Appendix A. Temkin activities in the Li₂CO₃–K₂CO₃ electrolyte

A.1 Premises and conventions

The melt contains n₁ mol of Li₂CO₃ and n₂ mol of K₂CO₃. The mole fraction of Li₂CO₃ is x = n₁/(n₁ + n₂), so that of K₂CO₃ is 1 − x. Both salts are taken as fully dissociated into Li⁺, K⁺ and CO₃²⁻, and the carbonate ion stays intact.

The activity a of a salt is defined by

μ = μ* + RT ln a,   (A1)

where μ is the chemical potential of the salt in the melt and μ* is that of the pure liquid salt at the same temperature and pressure. If the pure salt would be solid under these conditions, its undercooled liquid serves as the reference. The mixtures are likewise treated as homogeneous liquids.

The melt is ideal in Temkin's sense. Cations mix at random on a cation sublattice and anions mix at random on an anion sublattice. Each sublattice has as many sites as there are ions of its sign. Within a sublattice the charge of an ion does not affect its placement. Apart from the configurational entropy, the Gibbs energy is a sum of contributions proportional to the amounts of the ions.

The numerical case is x = 0.6 at T = 950 K. The task is to find the activities of both carbonates.

A.2 An incorrect derivation

WRONG: the derivation in this section contains an error, and its results (A3) and (A4) are false.

One mole of mixed salt supplies 2x mol of Li⁺, 2(1 − x) mol of K⁺ and 1 mol of CO₃²⁻. The total amount of ions is therefore 2x + 2(1 − x) + 1 = 3 mol. The fraction of each ion is its amount divided by this total:

z(Li) = 2x/3,  z(K) = 2(1 − x)/3,  z(CO₃) = 1/3.   (A2, wrong choice of fractions)

Dissolving one formula unit of Li₂CO₃ brings in two lithium ions and one carbonate ion. The activity is then the product of the ion fractions, each raised to its stoichiometric number:

a(Li₂CO₃) = z(Li)² z(CO₃) = (2x/3)² (1/3) = 4x²/27.   (A3, wrong)

The same steps for the potassium salt give

a(K₂CO₃) = z(K)² z(CO₃) = 4(1 − x)²/27.   (A4, wrong)

At x = 0.6 these formulas return 0.0533 for Li₂CO₃ and 0.0237 for K₂CO₃. With (A1), the chemical potential of Li₂CO₃ would lie at −23.2 kJ/mol relative to the pure liquid.

A.3 The symptom

Let x go to 1 in (A3). The melt becomes pure liquid Li₂CO₃, which is the reference state itself. Definition (A1) then requires μ = μ* and hence a = 1. Equation (A3) gives 4/27, or 0.148. The potassium formula fails in the same way at x = 0.

The Gibbs energy of mixing shows the same fault. Per mole of mixed salt it is

ΔG = RT [x ln a(Li₂CO₃) + (1 − x) ln a(K₂CO₃)].   (A5)

Insertion of (A3) and (A4) gives

ΔG = RT {2x ln x + 2(1 − x) ln(1 − x) + ln(4/27)}.   (A6, wrong)

The first two terms vanish at both ends of the composition range, since x ln x tends to 0 as x tends to 0. The last term remains. A pure liquid would thus have a Gibbs energy of mixing with itself, equal to −15.1 kJ/mol at 950 K.

The Gibbs–Duhem equation does not reveal the error. At constant temperature and pressure it demands

x d ln a(Li₂CO₃) + (1 − x) d ln a(K₂CO₃) = 0.   (A7)

For (A3) the first term is x · 2 dx/x = 2 dx. For (A4) the second is (1 − x) · [−2 dx/(1 − x)] = −2 dx. Their sum is zero because the constant factor 4/27 disappears on differentiation. The pure-liquid limit therefore tests something that the differential relation leaves open: the constant in each chemical potential.

A.4 The faulty line

The faulty line is (A2). It divides the amount of every ion by the amount of all ions, cations and anions together. In the ideal melt defined in A.1, a lithium ion can exchange places with a potassium ion but not with a carbonate ion. The probability that a cation site holds lithium is the amount of lithium divided by the amount of cations. The carbonate ions do not enter this denominator.

The fractions in (A2) belong to a different model, in which all ions are distributed over one common set of sites. That model assigns a configurational entropy even to the pure salt. With fractions 2/3 and 1/3, this entropy per mole of Li₂CO₃ is

S = −R [2 ln(2/3) + ln(1/3)] = R ln(27/4),   (A8)

which amounts to 15.9 J/(mol K). On separate sublattices the pure salt has one kind of ion on each, so its configurational entropy is zero. Multiplied by −T, the entropy in (A8) becomes RT ln(4/27), the spurious constant in (A6).

A.5 The mended derivation

Consider first a general melt with cations A, B, … and anions X, Y, …. Let n(C) be the total amount of cations and n(D) the total amount of anions. The site fractions are

y(A) = n(A)/n(C),  y(X) = n(X)/n(D),   (A9)

and similarly for the other ions. The fractions on each sublattice add up to 1 separately.

The number of arrangements is the product of two multinomial coefficients, one for each sublattice. For large numbers of ions, Stirling's formula turns the logarithm of this product into the configurational entropy

S = −R [Σ n(i) ln y(i) + Σ n(j) ln y(j)],   (A10)

where i runs over the cations and j over the anions. With a contribution g per mole of each ion, the Gibbs energy is

G = Σ n(i) g(i) + Σ n(j) g(j) − TS.   (A11)

Now differentiate with respect to n(A), holding the amounts of the other ions fixed. The factor n(A) in front of its logarithm yields ln y(A). The logarithms themselves contribute +1 from the numerator of y(A) and −Σ n(i)/n(C) = −1 from the common denominator n(C). These two contributions cancel, leaving

∂G/∂n(A) = g(A) + RT ln y(A).   (A12)

The anion X obeys the corresponding relation with y(X). A derivative for a single ion is here a formal intermediate. One mole of the neutral salt AₚX_q adds p mol of A and q mol of X, so by the chain rule its chemical potential is

μ = p g(A) + q g(X) + RT ln[y(A)ᵖ y(X)^q].   (A13)

In the pure liquid salt y(A) = y(X) = 1, and therefore μ* = p g(A) + q g(X). Comparison with (A1) gives the Temkin activity

a(AₚX_q) = y(A)ᵖ y(X)^q.   (A14)

For the carbonate melt, one mole of mixed salt contains 2 mol of cations and 1 mol of anions. The fractions that replace (A2) are

y(Li) = 2x/2 = x,  y(K) = 2(1 − x)/2 = 1 − x,  y(CO₃) = 1/1 = 1.   (A15)

With p = 2 and q = 1, equation (A14) becomes

a(Li₂CO₃) = x²,  a(K₂CO₃) = (1 − x)².   (A16)

Each activity equals 1 for its own pure liquid. The square records that each formula unit supplies two cations to the sublattice on which mixing takes place. At x = 0.6 the activities are 0.360 for Li₂CO₃ and 0.160 for K₂CO₃.

A.6 A check by direct counting

The result also follows without Stirling's formula. Let the melt consist of N₁ formula units of Li₂CO₃ and N₂ of K₂CO₃, with N = N₁ + N₂. All anions are alike, so the anion sublattice has one distinguishable arrangement. The cations provide

W = (2N)!/[(2N₁)! (2N₂)!]   (A17)

arrangements. Adding one formula unit of Li₂CO₃ raises N and N₁ by 1 and changes W to W′, where

W/W′ = (2N₁ + 2)(2N₁ + 1)/[(2N + 2)(2N + 1)].   (A18)

The configurational part of the chemical potential per formula unit is −kT ln(W′/W) = kT ln(W/W′), with k the Boltzmann constant. The pure salt has W = W′ = 1 and no such part, so the activity is the limit of W/W′ for large N at fixed x = N₁/N. This limit is (2x)²/2² = x², in agreement with (A16).

If all 3N ions are instead permuted over common sites, the count is (3N)!/[(2N₁)! (2N₂)! N!]. The ratio corresponding to (A18) is then

(2N₁ + 2)(2N₁ + 1)(N + 1)/[(3N + 3)(3N + 2)(3N + 1)],   (A19)

and its limit is (2x)²/27 = 4x²/27. This is the expression in (A3). In the common-site model the pure salt itself has the limit 4/27, found by setting x = 1, so the activity defined by (A1) is the quotient (4x²/27)/(4/27) = x². Expression (A3) lacks this division by the value for the pure salt.

A.7 Why rescaling is no general remedy

Multiplying (A3) by 27/4 restores the limit at x = 1 and happens to give x². The reason lies in the relation between the two kinds of fraction. For a cation A and an anion X,

z(A) = y(A) n(C)/[n(C) + n(D)],  z(X) = y(X) n(D)/[n(C) + n(D)].   (A20)

The erroneous activity therefore equals the Temkin activity multiplied by

f = {n(C)/[n(C) + n(D)]}ᵖ {n(D)/[n(C) + n(D)]}^q.   (A21)

In Li₂CO₃–K₂CO₃ the ratio of cations to anions is 2 to 1 at every composition, so f = (2/3)²(1/3) = 4/27 throughout. A constant factor can be removed by rescaling.

The ratio is not constant in a melt of x mol CaO and 1 − x mol CaF₂. It contains 1 mol of Ca²⁺, x mol of O²⁻ and 2(1 − x) mol of F⁻, hence 2 − x mol of anions and 3 − x mol of ions in all. Equation (A14) gives

a(CaO) = x/(2 − x),  a(CaF₂) = [2(1 − x)/(2 − x)]².   (A22)

Normalisation over all ions gives x/(3 − x)² for CaO, which is 1/4 for the pure oxide. Rescaling by 4 produces 4x/(3 − x)². At x = 1/2 this is 8/25, whereas (A22) gives 1/3. The rescaled formula has the correct value for the pure liquid but the wrong dependence on composition. The remedy that holds for both melts is to normalise each sublattice separately.

A.8 Size of the error in the carbonate electrolyte

The erroneous activity of either carbonate is too small by a factor of 27/4, or 6.75, at every composition. The following list compares the results for Li₂CO₃ at 950 K. Each line gives the activity, followed by RT ln a in kJ/mol.

x = 0.2: correct 0.0400, −25.4; wrong 0.00593, −40.5
x = 0.4: correct 0.160, −14.5; wrong 0.0237, −29.6
x = 0.6: correct 0.360, −8.07; wrong 0.0533, −23.2
x = 0.8: correct 0.640, −3.53; wrong 0.0948, −18.6
x = 1: correct 1, 0; wrong 0.148, −15.1

The chemical potential is displaced by the same amount in every line, namely RT ln(4/27) = −15.1 kJ/mol. The magnitude of this displacement exceeds that of the correct term RT ln x² whenever x² > 4/27, that is, for x > 0.385. The composition x = 0.6 lies in this range.

The error also spoils the inverse task. Suppose that a melt with a Li₂CO₃ activity of 0.25 is required. Equation (A16) gives x = √a = 0.500. Equation (A3) gives x = √(27a/4) = 1.30, which is impossible for a mole fraction because it exceeds 1. The same contradiction arises for every required activity between 4/27 and 1.

A ratio of activities of one carbonate in two of these melts is unaffected, because the factor 4/27 cancels. The error enters when the melt is compared with a pure phase. Equilibrium with pure solid Li₂CO₃ provides such a comparison.

For a model of this equilibrium, take an assumed melting temperature Tₘ = 1000 K and an assumed enthalpy of fusion ΔH = 40 kJ/mol, independent of temperature. The entropy of fusion is then ΔH/Tₘ, and the pure liquid lies above the pure solid in Gibbs energy by ΔH(1 − T/Tₘ). Equality of the chemical potentials of Li₂CO₃ in the solid and in the melt requires

ΔH(1 − T/Tₘ) + RT ln a = 0,   (A23)

which rearranges to

1/T = 1/Tₘ − (R/ΔH) ln a.   (A24)

With a = x² the model liquidus at x = 0.6 lies at 825 K. With the erroneous activity it falls to 621 K, a displacement of 203 K. At x = 1 the correct activity returns the melting temperature Tₘ that was put in. The erroneous one makes the pure salt melt at 716 K, in contradiction to the premise of the model. The error adds (R/ΔH) ln(27/4) to 1/T at every composition, so the whole liquidus branch of Li₂CO₃ is shifted to lower temperature.

The correct activity x² and the erroneous 4x²/27 give two different model liquidus curves for Li₂CO₃, plotted here against x with Tₘ = 1000 K and ΔH = 40 kJ/mol held fixed. Only the correct curve reaches Tₘ at x = 1. The erroneous one lies below it throughout, and the gap in temperature widens towards the pure salt.

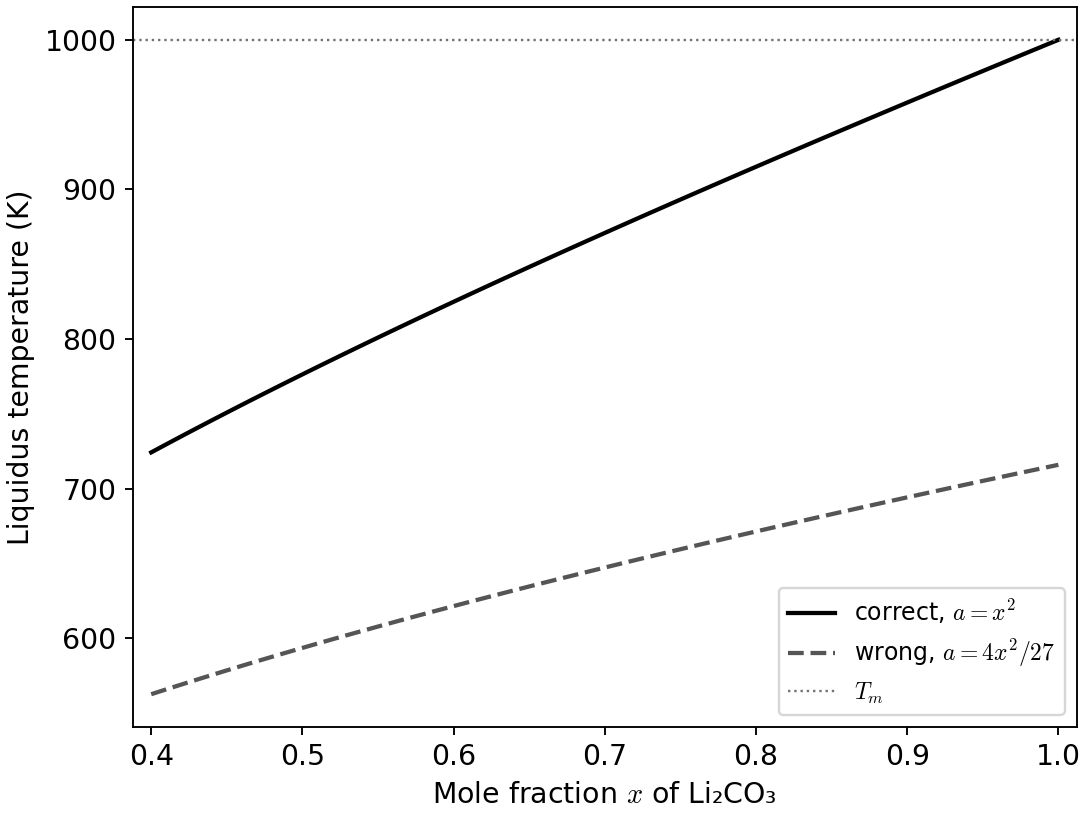

A.9 Result

For the ideal Li₂CO₃–K₂CO₃ melt, with both activities referred to the pure liquids, a(Li₂CO₃) = x² and a(K₂CO₃) = (1 − x)². The cation fractions add up to 1, and so does the anion fraction by itself. A set of fractions that adds up to 1 over cations and anions together belongs to the common-site model of A.4 and, if inserted directly in (A14), gives values that are 4/27 of these activities.